LARGEST CLAMP SPACING ON A POWER BUS: THE PAD OUTSIDE THE LAST CLAMP

The attempt in section 2 is wrong. It applies the formula for a pad midway between two clamps to a pad beyond the last clamp, and so passes a layout that breaks its resistance budget.

1. MODEL AND CONVENTIONS

Premises:
• A discharge current I enters the supply bus at one pad and leaves through the clamps. The current is steady; inductance and capacitance are left out.
• The bus is a uniform line with constant resistance r per length. A pad may sit anywhere on it.
• Every clamp is switched on and acts as a linear resistor R_C from the bus to a common return. The return has zero resistance.
• Path resistance: R = V/I, where V is the bus voltage at the pad, measured from the return. The pad's own diode and wiring count neither in R nor in the budget.
• Budget: R ≤ R_max for every pad, with R_max > R_C/2.

Notation: a ∥ b = ab/(a + b).

Rayleigh's monotonicity law is used below. In a network of positive linear resistors, lowering one resistance cannot raise the resistance between two nodes, and removing a resistor cannot lower it.

Layout. A square pad ring of side L has one clamp in each of its four corner cells and none elsewhere. Two cuts, in the middle of the left and right sides, divide the bus into an upper and a lower supply domain. Corner cells and cuts have zero length. The domains are mirror images, so it is enough to treat the upper one.

Unroll its bus along a coordinate x. Clamp A sits at x = 0 and clamp B at x = L; the piece between them is the span. The bus runs on round each corner for a length d and ends open at a cut. These two outer pieces are the stubs. In this ring d = L/2.

Values for the model ring:
• assumed clamp resistance R_C = 1.0 Ω
• assumed bus resistance r = 0.8 Ω/mm
• side L = 4.0 mm, hence d = 2 mm
• budget R_max = 1.5 Ω
• current I = 2.0 A, hence an allowed bus voltage of 3 V

Midpoint formula, derived in section 5. Between two clamps the path resistance peaks halfway, at

R_mid = R_C/2 + rL/4.   (1)

Questions: does the ring meet the budget, and what is the largest clamp spacing that does?

2. THE WRONG ATTEMPT

W1. A pad midway between two clamps has the path resistance (1). It lies L/2 from the nearest clamp.

W2. No pad of the ring lies farther than L/2 from its nearest clamp. A pad at a cut lies at just that distance, halfway along a side.

W3. (Wrong.) So the pad at the cut is a midpoint pad too, and the worst path resistance of the ring is

R_wrong = R_C/2 + rL/4 = 1.30 Ω.

W4. (Wrong, from W3.) The largest spacing for the ring is

L_wrong = 4(R_max − R_C/2)/r = 5 mm.

W5. (Wrong, from W3.) The side of 4.0 mm is below this limit. The bus voltage reaches at most 2.60 V, and every pad passes.

3. THE SYMPTOM

The claimed total is smaller than one of its series parts.

Inject I at the pad at the cut beyond B. The bus ends there, so the whole current runs along the stub to B. The stub alone has

rd = 1.60 Ω.

This exceeds the 1.30 Ω claimed for the entire path. It also exceeds the budget, before any clamp is counted.

In voltages: the stub drops Ird = 3.20 V, while the pad is said to be at 2.60 V. That leaves

V_B = I(R_wrong − rd) = −0.600 V

at clamp B. The span and clamp A form a voltage divider from that node, so V_A is negative as well. Both clamps would then feed current into the bus. Kirchhoff's current law requires them to drain I from it: a contradiction.

With d = L/2, R_wrong − rd = R_C/2 − rL/4. The negative voltage therefore appears when rL > 2R_C.

A second check works for any positive r, L and R_C. Replace the span by a perfect conductor. By Rayleigh's law this cannot raise the path resistance. The clamps are now directly in parallel, behind the stub, so the pad at the cut obeys

R ≥ rL/2 + R_C/2 = 2.10 Ω.   (2)

R_wrong lies below this lower bound by rL/4.

4. THE FAULTY LINE

W1 and W2 are true. The fault is W3: "the pad at the cut is a midpoint pad too".

Rewrite (1) to show its premise:

R_mid = (R_C + rL/2) ∥ (R_C + rL/2).

It describes two equal branches that leave the pad in opposite directions, each carrying I/2. The factor 1/4 in rL/4 is the product of two halves: half the length, and two branches in parallel.

The pad at the cut keeps the first half and loses the second. On the die it does lie midway between two corner cells, but one of those clamps belongs to the other domain. Using (1) there sends I/2 across an open cut.

Consequence: distance to the nearest clamp does not fix the path resistance. Formula (1) needs an unbroken bus from the pad to a clamp in each direction.

5. THE MENDED DERIVATION

Step 1. Pad in the span, 0 ≤ x ≤ L.

The stubs end open and carry no current. Two branches lead from the pad to the return:

a = R_C + rx through A,
b = R_C + r(L − x) through B.

Their sum does not depend on x. Call it the loop resistance,

S = 2R_C + rL.

Then a = S/2 + r(x − L/2) and b = S/2 − r(x − L/2), so

R_in(x) = ab/S = S/4 − r²(x − L/2)²/S.   (3)

This is a downward parabola with its peak at x = L/2. The peak value S/4 = R_C/2 + rL/4 is (1). All pads in the span meet the budget when

L ≤ 4(R_max − R_C/2)/r.   (4)

So the formula in W4 is the right limit for the span. It places no limit on a stub.

Step 2. Pad at a clamp.

At x = L the branches are R_C and R_C + rL:

R_0 = R_C ∥ (R_C + rL) = R_C − R_C²/S.   (5)

By symmetry the same holds at x = 0. Since S > 2R_C, R_0 lies between R_C/2 and R_C. For the model ring S = 5.20 Ω and R_0 = 0.808 Ω.

Step 3. Pad on a stub, a distance y beyond B, 0 ≤ y ≤ d.

The whole current crosses the length y and then divides at B. The stub resistance is in series with (5):

R_out(y) = R_0 + ry.   (6)

The rise is linear, with the full slope r, and the maximum is at the open end. The current divider at B gives

I_B = I(R_C + rL)/S,   I_A = I R_C/S,   (7)

independent of y. The nearer clamp takes more than half.

Step 4. Worst pad of the domain.

Compare the peak of (3) with the end value of (6):

R_worst = max(S/4, R_0 + rd).   (8)

Setting x = L in (3) gives S/4 − R_0 = r²L²/(4S). The two entries of (8) are therefore equal at the stub length

d* = rL²/(4S) = (L/4) · rL/(2R_C + rL).   (9)

For d < d* the midpoint is the worst pad; for d > d* the open end is. The last factor in (9) is below 1, so d* < L/4. A stub of length L/2 thus sets the worst case for any positive r and R_C. For the model ring d* = 0.615 mm.

Step 5. The budget as two conditions.

The span must obey (4), and each stub must obey

d ≤ d_max = (R_max − R_0)/r.   (10)

When (4) holds, R_0 < S/4 ≤ R_max, so d_max is positive.

Step 6. Largest spacing for the cut ring.

Put d = L/2 in (6) and use rL/2 = S/2 − R_C together with (5):

R_end = R_0 + rL/2 = S/2 − R_C²/S.   (11)

R_end increases with S, and so with L. Multiplying R_end ≤ R_max by 2S > 0 gives

S² − 2R_max S − 2R_C² ≤ 0.

The roots have the product −2R_C², so one is positive and one negative. S must not exceed the positive root, R_max + √(R_max² + 2R_C²). With L = (S − 2R_C)/r:

L ≤ L_max = [R_max + √(R_max² + 2R_C²) − 2R_C]/r.   (12)

The bracket vanishes at R_max = R_C/2 and grows with R_max, so L_max is positive under the premise on the budget. By step 4, (12) also secures (4).

Checks against section 3:
• R_end exceeds the lower bound (2) by R_C rL/(2S), which is positive.
• The voltage at B is IR_0 = 1.62 V, positive as required.
• For R_C → 0, (11) tends to rL/2: a bare stub tied to the return at its root. The attempt gives half of that.

6. SIZE OF THE ERROR

Results for the model ring, with the current injected at a cut:

Path resistance
  wrong: 1.30 Ω;  mended: 2.41 Ω;  budget: 1.5 Ω

Bus voltage at the pad
  wrong: 2.60 V;  mended: 4.82 V;  allowed: 3 V

Current in the nearest clamp
  wrong: 1 A;  mended: 1.62 A

Largest clamp spacing
  wrong: 5 mm;  mended: 1.95 mm

The verdict reverses. The attempt reports a path resistance 13 % under budget; the pad at the cut is 61 % over it.

Error in resistance. Define u = rL/R_C, so that S = R_C(2 + u). Divide (11) by R_wrong = S/4:

R_end/R_wrong = 2 − 4/(2 + u)².   (13)

The ratio rises from 1 at u → 0, where the bus has no resistance, towards 2 at u → ∞, where the clamps have none. It exceeds 1 for every u > 0, so the slip errs on the unsafe side. Here u = 3.20 and the ratio is 1.85.

Error in spacing. Let u_max = rL_max/R_C. At that spacing (11) equals the budget:

R_max/R_C = (2 + u_max)/2 − 1/(2 + u_max).

Insert this in W4:

rL_wrong/R_C = 4R_max/R_C − 2 = 2u_max + 2u_max/(2 + u_max).

Divide by u_max:

L_wrong/L_max = 2 + 2/(2 + u_max).   (14)

The attempt overstates the largest spacing by a factor between 2 and 3. Here the factor is 2.56. A ring built to L_wrong would have 2.83 Ω at its cuts.

Extent of the failure. At L = 4.0 mm the span meets (4), with a peak of 1.30 Ω. By (10) a stub meets the budget out to d_max = 0.865 mm. The outer 1.13 mm of each of the four stubs fails. These pieces make up the fraction (d − d_max)/L = 28 % of the ring's perimeter.

The plot below shows the path resistance (3) and (6) against the pad position, from cut to cut, for R_C = 1.0 Ω, r = 0.8 Ω/mm and L = 4.0 mm. Between the clamps it follows a parabola whose peak is R_wrong, under the budget. On each stub it rises linearly from R_0 = 0.808 Ω, crosses the budget 0.865 mm beyond the clamp and reaches 2.41 Ω at the cut.

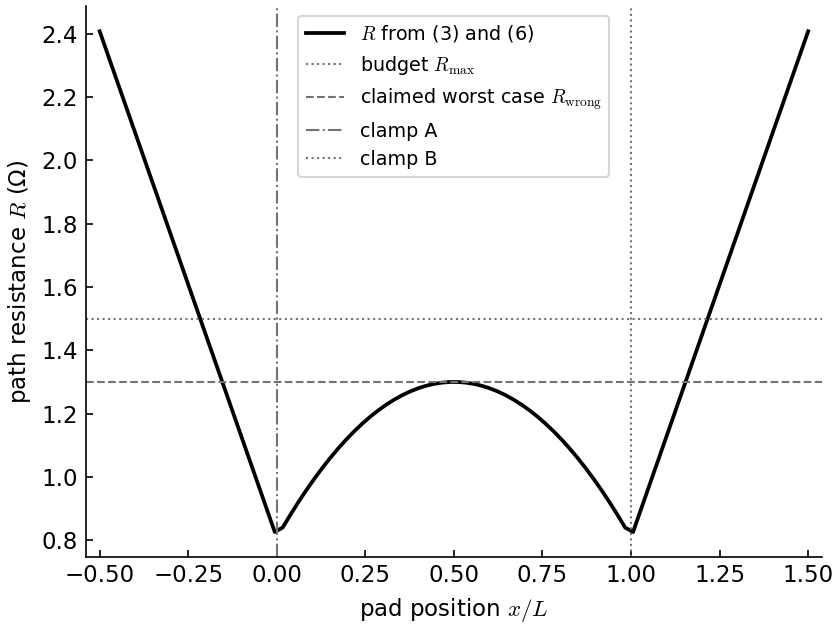

7. CONSEQUENCES FOR THE LAYOUT

Moving a cut does not help. The two stubs on one side of the ring add up to L, so the longer is at least L/2. Both domains have the same R_0, so by (6) the worst pad is at or above R_end.

Lowering r does. Equation (11) contains r and L through their product rL. At the present side the budget requires r ≤ 0.390 Ω/mm. At fixed sheet resistance the bus must be wider by the factor L/L_max = 2.05.

Adding a clamp at each open end does too, at the cost of four more clamps. Every pad then lies between two neighbouring clamps at most L apart. Removing everything outside that pair cannot lower the path resistance, so (1) is an upper bound: R ≤ 1.30 Ω, within budget. At the middle of the long span, two equal branches give

R = [rL/2 + R_C ∥ (R_C + rL/2)]/2 = 1.16 Ω.

Closing both cuts, if the domains may share one supply, keeps the clamps in the corner cells and again makes (1) an upper bound. For a pad in the middle of a side, symmetry leaves the opposite side without current. Each of the two branches is then rL/2 + R_C ∥ (R_C + rL), which equals R_end. Hence

R = R_end/2 = 1.20 Ω.

With the same four clamps and the same bus, the mid-side pad meets the budget on the closed ring and has twice the path resistance when it sits at an open end of the cut ring.